# Thickness criterion for full depletion before threshold in a symmetric double-gate body

## Statement

A p-type semiconductor body of thickness $t$, uniform acceptor density $N_a$ and permittivity $\varepsilon$ lies between two identical gates at the same voltage. Threshold is defined by the surface potential $\psi_s = 2\phi_F$, where

$$\phi_F = \frac{kT}{q}\ln\frac{N_a}{n_i}, \qquad N_a > n_i ,$$

and $n_i$ is the intrinsic carrier density. In the depletion approximation, as the gate voltage rises from flat band, the body is fully depleted before threshold if and only if

$$\boxed{\,t < t_c, \qquad t_c = 2\sqrt{\frac{4\varepsilon\phi_F}{qN_a}}\,}$$

For $t = t_c$ the two events coincide. For $t > t_c$ a neutral core of thickness $t - t_c$ remains at threshold.

## Premises and conventions

**Geometry.** The coordinate $x$ runs across the body from $-t/2$ to $t/2$, with the midplane at $x=0$. The channel is long: the potential varies along $x$ alone, and Poisson's equation is one-dimensional.

**Equilibrium.** Source and drain are at the same potential, and each gate voltage is held until the body is in equilibrium. One constant Fermi level $E_F$ then describes electrons and holes.

**Carriers.** The acceptors are fully ionised and the carriers obey Boltzmann statistics. Quantum confinement is left out of the model.

**Potential.** The charge $q$ is positive. The potential $\psi(x)$ is zero where the intrinsic level lies $q\phi_F$ above $E_F$, and a positive $\psi$ lowers the electron energy by $q\psi$. The surface potential is $\psi_s=\psi(\pm t/2)$, and the midplane potential is $\psi_0=\psi(0)$. The thermal voltage is $V_t = kT/q$.

**Gates.** Each gate insulator has capacitance $C_{ox}$ per unit area. The insulators and their interfaces carry no charge. The flat-band voltage $V_{FB}$ is the gate voltage at which $\psi=0$ throughout the body.

**Depletion approximation.** Up to threshold, a layer of width $W$ at each surface has charge density $-qN_a$. Any remaining part of the body is neutral and has $\psi=0$. Full depletion means that the two layers meet at the midplane, so that $W=t/2$.

## Proof

### Step 1: what the threshold condition means

The intrinsic level at position $x$ lies $q(\phi_F-\psi)$ above $E_F$. Boltzmann statistics therefore give

$$p = n_i\,e^{(\phi_F-\psi)/V_t}, \qquad n = n_i\,e^{(\psi-\phi_F)/V_t}.$$

The definition of $\phi_F$ is equivalent to $e^{\phi_F/V_t}=N_a/n_i$. Substitution yields

$$p = N_a\,e^{-\psi/V_t}, \qquad n = \frac{n_i^2}{N_a}\,e^{\psi/V_t}.$$

At $\psi=0$ the hole density equals $N_a$. The net charge density there is $q(p-n-N_a)=-qn_i^2/N_a$, which is the fraction $(n_i/N_a)^2$ of the acceptor charge density. The depletion approximation sets this remainder to zero in the neutral core.

At $\psi_s=2\phi_F$ the surface electron density is

$$n_s = \frac{n_i^2}{N_a}\left(\frac{N_a}{n_i}\right)^2 = N_a .$$

Threshold is thus the point at which the surface electron density equals the acceptor density.

### Step 2: potential while a neutral core exists

Let $x_d=t/2-W>0$ be the edge of the right-hand depletion layer. For $x_d<x<t/2$, Poisson's equation reads

$$\frac{d^2\psi}{dx^2} = -\frac{-qN_a}{\varepsilon}=\frac{qN_a}{\varepsilon}.$$

The core has $\psi=0$ and zero field. There is no sheet charge at $x_d$ and the permittivity is uniform, so both $\psi$ and $d\psi/dx$ are continuous and vanish at $x_d$. The first integration gives

$$\frac{d\psi}{dx}=\frac{qN_a}{\varepsilon}(x-x_d),$$

and the second gives

$$\psi(x)=\frac{qN_a}{2\varepsilon}(x-x_d)^2 .$$

At the surface $x-x_d=W$, hence

$$\psi_s=\frac{qN_aW^2}{2\varepsilon}, \qquad W=\sqrt{\frac{2\varepsilon\psi_s}{qN_a}} .$$

The left-hand layer is its mirror image. The width $W$ grows strictly with $\psi_s$.

### Step 3: surface potential at full depletion

The layers meet when $W=t/2$. The corresponding surface potential is

$$\psi_{fd}=\frac{qN_a}{2\varepsilon}\left(\frac t2\right)^2=\frac{qN_at^2}{8\varepsilon}.$$

At this point the midplane potential is still zero.

### Step 4: potential after full depletion

Once the core has vanished, the charge density is $-qN_a$ throughout the body. Symmetry requires $d\psi/dx=0$ at $x=0$. Two integrations from the midplane give

$$\psi(x)=\psi_0+\frac{qN_ax^2}{2\varepsilon}, \qquad \psi_s=\psi_0+\psi_{fd}.$$

The potential difference between surface and midplane stays at $\psi_{fd}$, while $\psi_0$ rises from zero. This continues the profile of Step 2 without a jump.

### Step 5: the order of events in gate voltage

The word "before" refers to a rising gate voltage $V_G$. It remains to show that $\psi_s$ rises strictly with $V_G$.

Continuity of the displacement at the uncharged right-hand interface makes the voltage across the insulator equal to $\varepsilon\,(d\psi/dx)_{t/2}/C_{ox}$. This voltage vanishes at flat band. Relative to flat band, the gate voltage is the sum of the surface potential and the insulator voltage:

$$V_G-V_{FB}=\psi_s+\frac{\varepsilon}{C_{ox}}\left.\frac{d\psi}{dx}\right|_{t/2}.$$

While the core exists, the surface slope is $qN_aW/\varepsilon$, and Step 2 gives

$$V_G-V_{FB}=\psi_s+\frac{\sqrt{2\varepsilon qN_a\psi_s}}{C_{ox}},$$

$$\frac{dV_G}{d\psi_s}=1+\frac{1}{C_{ox}}\sqrt{\frac{\varepsilon qN_a}{2\psi_s}}>0 .$$

After full depletion, the surface slope is $qN_at/(2\varepsilon)$, so that

$$V_G-V_{FB}=\psi_s+\frac{qN_at}{2C_{ox}}, \qquad \frac{dV_G}{d\psi_s}=1 .$$

The two expressions agree at $\psi_s=\psi_{fd}$, where $W=t/2$. The gate voltage is therefore a continuous and strictly increasing function of $\psi_s$. Events ordered by surface potential have the same order in gate voltage.

### Step 6: comparison of the two surface potentials

Full depletion occurs at $\psi_s=\psi_{fd}$ and threshold at $\psi_s=2\phi_F$. By Step 5, full depletion comes first if and only if

$$\frac{qN_at^2}{8\varepsilon}<2\phi_F .$$

Multiplication by the positive factor $8\varepsilon/(qN_a)$ gives

$$t^2<\frac{16\,\varepsilon\phi_F}{qN_a}.$$

Both sides are positive, so the square root preserves the inequality:

$$t<4\sqrt{\frac{\varepsilon\phi_F}{qN_a}}=2\sqrt{\frac{4\varepsilon\phi_F}{qN_a}}=t_c .$$

Equality of the surface potentials gives $t=t_c$. If $t>t_c$, threshold comes first, and Step 2 applies at threshold with

$$W_m=\sqrt{\frac{2\varepsilon(2\phi_F)}{qN_a}}=\frac{t_c}{2}.$$

The core thickness is then $t-2W_m=t-t_c$. This completes the proof.

The factor 2 in front of the square root counts the two depletion layers, one from each gate. The factor 4 under the root is the product of the 2 in the depletion law and the 2 in the threshold condition.

## Consequences

### Midplane potential and threshold voltage

The definition of $t_c$ gives $\psi_{fd}=2\phi_F(t/t_c)^2$. For $t<t_c$, the midplane potential at threshold is therefore

$$\psi_0=2\phi_F-\psi_{fd}=2\phi_F\left[1-\left(\frac{t}{t_c}\right)^2\right]>0 .$$

The potential has its minimum at the midplane. Throughout the body the hole density at threshold consequently satisfies

$$p(x)\le N_a\,e^{-\psi_0/V_t}.$$

The gate voltage $V_{th}$ at threshold follows from Step 5. The depletion width per gate is $t/2$ for $t<t_c$ and $t_c/2$ otherwise, so that

$$V_{th}=V_{FB}+2\phi_F+\frac{qN_a\min(t,t_c)}{2C_{ox}}.$$

Below $t_c$, the threshold voltage depends linearly on body thickness. Above $t_c$, it is independent of thickness.

### Dependence on doping

With the Debye length $L_D=\sqrt{\varepsilon V_t/(qN_a)}$, the criterion takes the form

$$t<4L_D\sqrt{\ln\frac{N_a}{n_i}} .$$

At fixed temperature, $t_c^2$ is proportional to $\ln r/r$, where $r=N_a/n_i$. Its derivative is

$$\frac{d}{dr}\frac{\ln r}{r}=\frac{1-\ln r}{r^2},$$

which is negative for $r>e$. In that range, heavier doping lowers the largest thickness that is fully depleted before threshold.

### Carrier charge left out of the profile

The size of the omitted carrier charge can be evaluated on the parabolic profile itself. Let $u=2\phi_F/V_t=2\ln(N_a/n_i)$.

Consider first the holes in a body with $t\ge t_c$ at threshold. Let $y$ be the distance from the depletion edge divided by $W_m$. Then $\psi/V_t=uy^2$, and the ratio of hole charge to acceptor charge in the layer, in magnitude, is

$$H=\int_0^1e^{-uy^2}\,dy=\frac{\sqrt\pi}{2\sqrt u}\,\mathrm{erf}\sqrt u .$$

For the electrons, both ranges of thickness can be treated together. The potential drop across the depleted layer, divided by $V_t$, is

$$v=u\,\min\left[1,\left(\frac{t}{t_c}\right)^2\right].$$

If $y$ is the distance from the inner edge of the layer divided by its width, then $\psi=2\phi_F-vV_t(1-y^2)$. Step 1 gives $n=N_ae^{-v(1-y^2)}$, and the ratio of electron charge to acceptor charge, in magnitude, is

$$G(v)=\int_0^1e^{-v(1-y^2)}\,dy .$$

On $0\le y\le1$ the inequalities $1-y\le1-y^2\le2(1-y)$ hold. They give the bounds

$$\frac{1-e^{-2v}}{2v}\le G(v)\le\frac{1-e^{-v}}{v}.$$

Both bounds tend to 1 as $v\to0$. In the limit of a thin body, the electron charge on this profile thus becomes equal in magnitude to the acceptor charge at threshold.

## Numerical illustration

Take a model silicon body with $N_a=$ 10¹⁶ cm⁻³ at 300 K. The compiled static dielectric constant is 11.7 at 300 K (Ioffe Institute), and $\varepsilon$ is its product with the vacuum permittivity. The intrinsic density is an assumed parameter, $n_i=$ 10¹⁰ cm⁻³. The results below belong to this model.

The thermal voltage is 25.9 mV, and the Fermi potential is

$\phi_F=$ 0.3572 V.

Threshold lies at $2\phi_F=$ 0.7143 V. The depletion width per gate at that surface potential is

$W_m=$ 304 nm,

and the critical thickness is

$t_c=2W_m=$ 608 nm.

Two body thicknesses show the two orders of events:

| Quantity | Thinner body | Thicker body |
|---|---|---|
| Thickness $t$ | 400 nm | 800 nm |
| Surface potential $\psi_{fd}$ required for full depletion | 0.309 V | 1.24 V |
| First event as $V_G$ rises | full depletion | threshold |
| Midplane potential at threshold | 0.405 V | 0 V |
| Neutral core at threshold | none | 192 nm |

In the thinner body, the hole density at threshold is at most 1.6 × 10⁻⁷ of $N_a$ on the parabolic profile. The electron charge there is 0.044 of the acceptor charge. In the thicker body, the corresponding ratios within each depletion layer are $H=$ 0.17 for holes and $G=$ 0.018 for electrons.

For this model, the criterion for full depletion before threshold is therefore $t<$ 608 nm.

The acceptor density $N_a$ is varied in the plot of the critical thickness $t_c$, with $T=$ 300 K, a dielectric constant of 11.7 and $n_i=$ 10¹⁰ cm⁻³ held fixed. The curve falls with heavier doping and separates the two orders of events. The thinner body lies below it, where full depletion comes first, and the thicker body lies above it, where a neutral core remains at threshold.

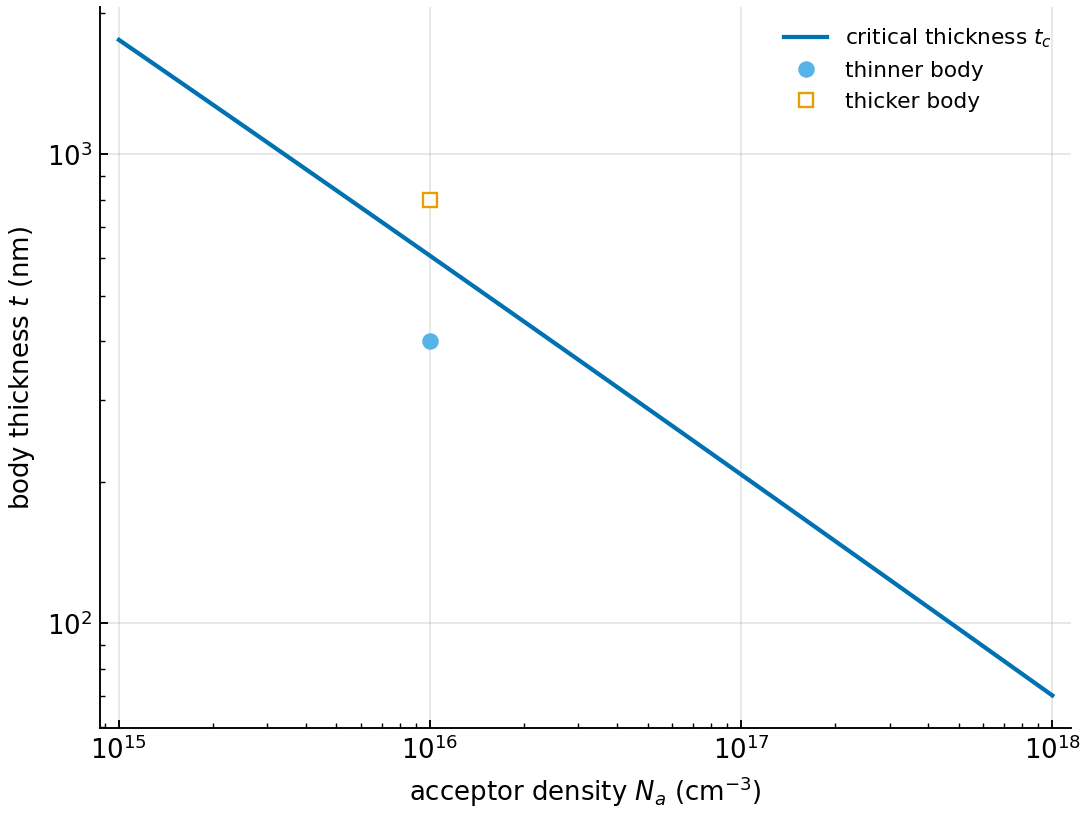

